# In-band fraction of a Gaussian transition array

**Premises and notation.** A transition array is the set of lines between two electron configurations of an ion. Here the lines are replaced by one continuous profile. The array radiates a total energy $E$, and the energy at vacuum wavelengths between $\lambda$ and $\lambda+d\lambda$ is $E\,g(\lambda)\,d\lambda$, with

$$g(\lambda)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(\lambda-L)^2}{2s^2}\right],\qquad L>0,\quad s>0 .$$

Integrals over the whole array are taken over the entire real axis. The band is the interval $c-h\le\lambda\le c+h$, with $0<h<c$. Radiation inside it counts with weight one and radiation outside it with weight zero. The letters $c$ and $h$ denote the centre and the half-width of the band, so the speed of light is written $c_0$ and Planck's constant $2\pi\hbar$. The offset

$$d=c-L$$

is positive for an array centred on the short-wavelength side of the band centre. The error function is

$$\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-u^2}\,du .$$

It is odd and increasing, and it tends to 1 as $z\to\infty$.

## Problem 1. The profile

(a) Show that $g$ has unit area, mean $L$ and standard deviation $s$.

(b) Find its full width at half maximum $W$.

(c) Bound the weight $w$ that the profile places at $\lambda<0$.

**Solution.**

(a) Substitute

$$u=\frac{\lambda-L}{\sqrt2\,s},\qquad g(\lambda)\,d\lambda=\frac{e^{-u^2}}{\sqrt\pi}\,du. \tag{1}$$

The Gaussian integral $\int_{-\infty}^{\infty}e^{-u^2}du=\sqrt\pi$ gives unit area. The mean of $\lambda-L=\sqrt2\,s\,u$ vanishes because its integrand is odd in $u$, so the mean wavelength is $L$. Integration by parts gives $\int_{-\infty}^{\infty}u^2e^{-u^2}du=\sqrt\pi/2$, and the variance is

$$\int_{-\infty}^{\infty}(\lambda-L)^2g\,d\lambda=\frac{2s^2}{\sqrt\pi}\cdot\frac{\sqrt\pi}{2}=s^2 .$$

(b) The profile has half its peak value where $(\lambda-L)^2/(2s^2)=\ln2$. The two solutions are separated by

$$W=2\sqrt{2\ln2}\;s. \tag{2}$$

(c) For $\lambda\le0$ we have $(\lambda-L)^2\ge\lambda^2+L^2$. Hence

$$w\le e^{-L^2/(2s^2)}\int_{-\infty}^{0}\frac{e^{-\lambda^2/(2s^2)}}{\sqrt{2\pi}\,s}\,d\lambda=\tfrac12\,e^{-L^2/(2s^2)}. \tag{3}$$

Cutting the profile off at $\lambda=0$ and renormalising it would divide the energy fraction in the band by $1-w$, so (3) bounds the effect of integrating over the entire axis.

## Problem 2. The in-band fraction

(a) Find the fraction $F$ of the energy that lies in the band.

(b) Find the fractions $F_<$ and $F_>$ on the short and long sides of the band.

(c) Specialise $F$ to a centred array, $L=c$.

**Solution.**

(a) By definition $F=\int_{c-h}^{c+h}g\,d\lambda$. Under the substitution (1) the band edges become

$$u_\pm=\frac{c\pm h-L}{\sqrt2\,s}=\frac{d\pm h}{\sqrt2\,s}.$$

Splitting the integral at $u=0$ gives

$$F=\frac{1}{\sqrt\pi}\int_0^{u_+}e^{-u^2}du-\frac{1}{\sqrt\pi}\int_0^{u_-}e^{-u^2}du .$$

Each term is half an error function, for either sign of its upper limit. Therefore

$$\boxed{F=\frac12\left[\operatorname{erf}\left(\frac{c+h-L}{\sqrt2\,s}\right)-\operatorname{erf}\left(\frac{c-h-L}{\sqrt2\,s}\right)\right]} \tag{4}$$

This holds for a Gaussian distribution of energy per unit wavelength and a band with sharp edges, at any ratio $h/s$ and any offset.

(b) The same substitution, with the ranges $-\infty$ to $u_-$ and $u_+$ to $\infty$, gives

$$F_<=\tfrac12\left[1+\operatorname{erf}(u_-)\right],\qquad F_>=\tfrac12\left[1-\operatorname{erf}(u_+)\right]. \tag{5}$$

Adding (4) and (5) gives $F_<+F+F_>=1$.

(c) For $L=c$ the limits are $u_\pm=\pm h/(\sqrt2\,s)$. Since the error function is odd, the two terms of (4) contribute equally:

$$\boxed{F_0=\operatorname{erf}\left(\frac{h}{\sqrt2\,s}\right)} \tag{6}$$

With (2) this reads $F_0=\operatorname{erf}\left(2\sqrt{\ln2}\,h/W\right)$. A centred array whose full width at half maximum equals the band width $2h$ thus puts the fraction $\operatorname{erf}(\sqrt{\ln2})$ = 0.761 of its energy into the band.

## Problem 3. Dependence on the offset

Keep $s$ and $h$ fixed.

(a) Show that $F$ is even in $d$ and is largest at $d=0$.

(b) Find lower and upper bounds on $F/F_0$ that contain no error function.

**Solution.**

(a) Reversing the sign of $d$ turns $u_+$ into $-u_-$ and $u_-$ into $-u_+$, which leaves (4) unchanged. Write the values of the profile at the band edges as

$$g_\pm=g(c\pm h)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(d\pm h)^2}{2s^2}\right],\qquad \frac{g_-}{g_+}=e^{2dh/s^2}. \tag{7}$$

Differentiating (4) with $\operatorname{erf}'(z)=2e^{-z^2}/\sqrt\pi$ gives

$$\frac{\partial F}{\partial d}=g_+-g_-=-\sqrt{\frac2\pi}\,\frac1s\,\exp\left[-\frac{d^2+h^2}{2s^2}\right]\sinh\frac{dh}{s^2}.$$

The derivative is negative for $d>0$ and positive for $d<0$. Thus $F$ falls steadily with $|d|$, and its maximum is $F_0$.

(b) Put $\lambda=c+x$, so that $\lambda-L=x+d$. Expand the square in the exponent and combine the contributions of $x$ and $-x$:

$$F=e^{-d^2/(2s^2)}\,\frac{2}{\sqrt{2\pi}\,s}\int_0^h e^{-x^2/(2s^2)}\cosh\frac{xd}{s^2}\,dx .$$

Over the range of integration the hyperbolic cosine lies between 1 and $\cosh(dh/s^2)$. If it is replaced by 1, the right side becomes $e^{-d^2/(2s^2)}F_0$. Hence

$$e^{-d^2/(2s^2)}\le\frac{F}{F_0}\le e^{-d^2/(2s^2)}\cosh\frac{dh}{s^2}. \tag{8}$$

By the lower bound, an array keeps at least a share $q$ of its centred fraction, with $0<q<1$, if

$$|d|\le s\sqrt{2\ln(1/q)}. \tag{9}$$

## Problem 4. Dependence on the width

Keep $h$ and $d\ge0$ fixed. Decide whether narrowing the array raises $F$, and find the best width where one exists.

**Solution.**

Since $\partial u_\pm/\partial s=-u_\pm/s$, differentiation of (4) gives

$$\frac{\partial F}{\partial s}=\frac{(d-h)\,g_--(d+h)\,g_+}{s}.$$

*Mean inside the band or on its edge, $d\le h$.* The term $(d-h)g_-$ is negative or zero, and the positive term $(d+h)g_+$ is subtracted from it. The derivative is negative at every $s$, so narrowing the array raises $F$.

*Mean outside the band, $d>h$.* With the ratio in (7),

$$\frac{\partial F}{\partial s}=\frac{(d+h)\,g_+}{s}\left[\frac{d-h}{d+h}\,e^{2dh/s^2}-1\right].$$

The prefactor is positive. The bracket decreases steadily from $+\infty$ as $s\to0$ to $-2h/(d+h)$ as $s\to\infty$. It changes sign once, from positive to negative, so $F$ has a single maximum. Setting the bracket to zero locates it at

$$s_*=\sqrt{\frac{2dh}{\ln\dfrac{d+h}{d-h}}}. \tag{10}$$

For $s<s_*$, narrowing the array lowers $F$. As $s\to0$ both error functions in (4) tend to 1, and $F$ tends to zero.

The logarithm in (10) equals $2\operatorname{artanh}(h/d)$, which exceeds $2h/d$. It follows that $s_*<d$, and that $s_*\to d$ as $h/d\to0$.

## Problem 5. From energy to photons

(a) Find the energy-weighted mean wavelength $\lambda_b$ of the in-band radiation, and locate it for $d>0$.

(b) Find the number $N_b$ of in-band photons and their share $F_N$ of all photons of the array.

**Solution.**

(a) The profile obeys $(\lambda-L)\,g=-s^2\,dg/d\lambda$. Integration across the band gives

$$\int_{c-h}^{c+h}(\lambda-L)\,g\,d\lambda=s^2(g_--g_+),$$

and therefore

$$\lambda_b=\frac1F\int_{c-h}^{c+h}\lambda\,g\,d\lambda=L+\frac{s^2(g_--g_+)}{F}. \tag{11}$$

For $d>0$, equation (7) gives $g_->g_+$, so $\lambda_b>L$. Measured from the band centre, the same mean is

$$\lambda_b-c=\frac1F\int_0^h x\,\left[g(c+x)-g(c-x)\right]dx .$$

This is negative for $d>0$, because $c+x$ is then farther from $L$ than $c-x$ is. Thus $L<\lambda_b<c$.

(b) A photon of wavelength $\lambda$ carries the energy $2\pi\hbar c_0/\lambda$. The number of photons in $d\lambda$ is therefore $E\lambda g\,d\lambda/(2\pi\hbar c_0)$. Its integral over the whole array is $EL/(2\pi\hbar c_0)$, and its integral over the band follows from (11):

$$N_b=\frac{E\,F\,\lambda_b}{2\pi\hbar c_0},\qquad F_N=F\,\frac{\lambda_b}{L}. \tag{12}$$

For an array centred on the short side, the photon fraction exceeds the energy fraction. For a centred array $g_-=g_+$, and the two fractions are equal.

## Problem 6. A Sn¹³⁺ array on the short side of the band

The band is centred at $c$ = 13.5 nm and has a full width of 2 % of $c$. Represent the emission of Sn¹³⁺ by a model array with an assumed mean $L$ = 13.3 nm, an assumed standard deviation $s$ = 0.25 nm and an assumed total energy $E$ = 1 mJ. All numerical results here and in Problem 7 belong to this model.

(a) Find the fractions of the energy below, inside and above the band.

(b) Compare $F$ with the fraction of a centred array of the same width, and check (8).

(c) Find the in-band energy, mean wavelength and photon number.

**Solution.**

(a) The half-width is $h$ = 0.135 nm, so the band runs from 13.365 nm to 13.635 nm. The offset is $d$ = 0.200 nm. It exceeds $h$, so the mean of the array lies outside the band. By (2) the array has the full width $W$ = 0.589 nm. By (3) its weight at negative wavelengths is at most $\tfrac12e^{-A}$, with $A=L^2/(2s^2)$ = 1415.

The arguments and values of the error function are:

| Band edge | Argument $u_\pm$ | $\operatorname{erf}(u_\pm)$ |
|---|---|---|
| Long side, $c+h$ | 0.9475 | 0.8198 |
| Short side, $c-h$ | 0.1838 | 0.2051 |

By (4), half the difference of the last column is the in-band fraction:

**$F$ = 0.307.**

Equation (5) gives $F_<$ = 0.603 and $F_>$ = 0.090. More than half of the energy falls on the short side of the band.

(b) Equation (6) gives $F_0$ = 0.411, so $F/F_0$ = 0.748. The bounds (8) are 0.726 and 0.795, and the ratio lies between them.

(c) The in-band energy is $EF$ = 0.307 mJ. The edge values (7) are $g_-$ = 1.54 nm⁻¹ and $g_+$ = 0.650 nm⁻¹. Equation (11) then gives $\lambda_b$ = 13.482 nm, between $L$ and $c$. By (12) the band receives $N_b$ = 2.09 × 10¹³ photons, which is the share $F_N$ = 0.312 of all photons.

## Problem 7. Shifting or narrowing the Sn¹³⁺ array

Use the model of Problem 6.

(a) Find the best width at the given offset. Tabulate $F$ and $F_0$ for this width and for half, once and twice the assumed width.

(b) At the assumed width, how close to $c$ must the mean lie for $F$ to reach the share $q$ = 0.9 of $F_0$?

(c) Which gains more, centring the array at fixed width or optimising its width at fixed offset?

**Solution.**

(a) Since $d>h$, equation (10) applies and gives $s_*$ = 0.181 nm. Equations (4) and (6) give:

| Width | Standard deviation (nm) | $F$ at the given offset | $F_0$, centred |
|---|---|---|---|
| Half the assumed | 0.125 | 0.298 | 0.720 |
| Best, $s_*$ | 0.181 | 0.328 | 0.543 |
| Assumed | 0.250 | 0.307 | 0.411 |
| Twice the assumed | 0.500 | 0.197 | 0.213 |

Halving the width raises the fraction of the centred array. It lowers the fraction of the displaced array, whose width is thereby carried past the maximum at $s_*$.

The sign of $\partial F/\partial s$ found in Problem 4 shows in the plot of (4) against $s$, drawn at fixed $h$ = 0.135 nm for a centred array, for a mean on the band edge and for the given offset $d$ = 0.200 nm. For $d=0$ and $d=h$ the fraction rises steadily as the array narrows, towards 1 and 1/2 respectively. At the given offset it peaks at $F$ = 0.328 for $s_*$ = 0.181 nm and then falls to zero, because a very narrow array lies almost entirely outside the band.

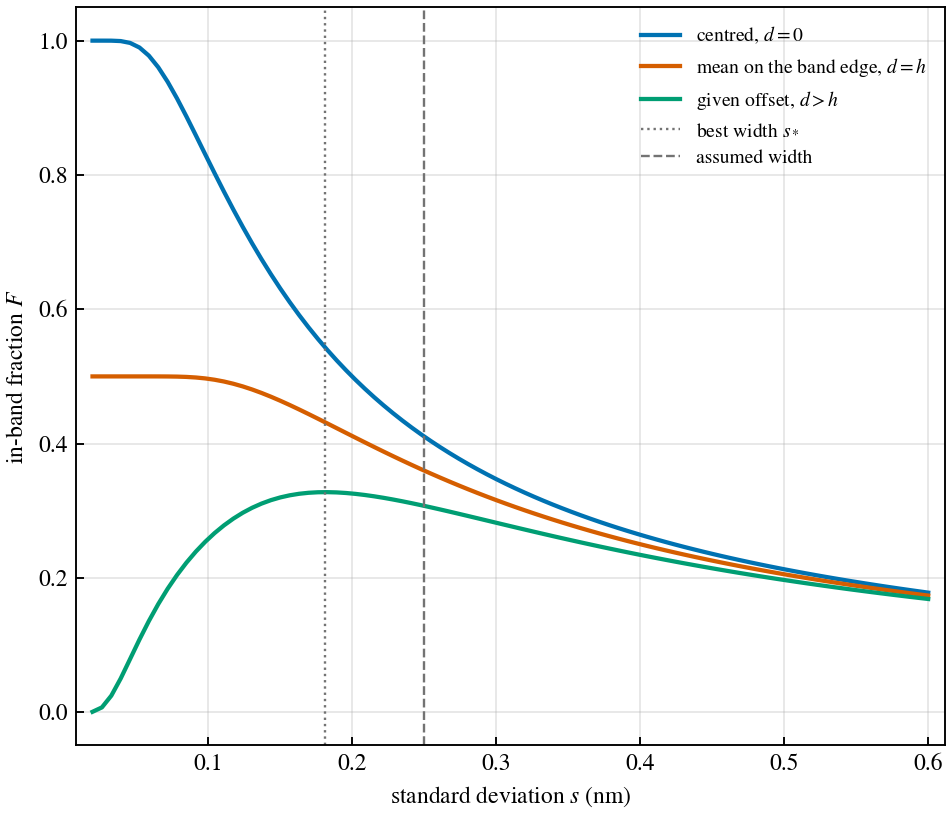

(b) The sufficient condition (9) gives $|d|\le$ 0.115 nm. By Problem 3, $F$ falls steadily with $|d|$, so $F=qF_0$ has a single positive root. Solving this equation numerically with (4) gives $d$ = 0.121 nm. On the short side the mean must therefore be at least 13.379 nm, which the assumed mean does not reach.

(c) Optimising the width at fixed offset multiplies the in-band energy by 1.07. Centring at fixed width multiplies it by the larger factor 1.34. For the model Sn¹³⁺ array, moving the mean from 13.3 nm to 13.5 nm raises the in-band fraction from 0.307 to 0.411, whereas no choice of width at the original mean gives more than $F(s_*)$ = 0.328.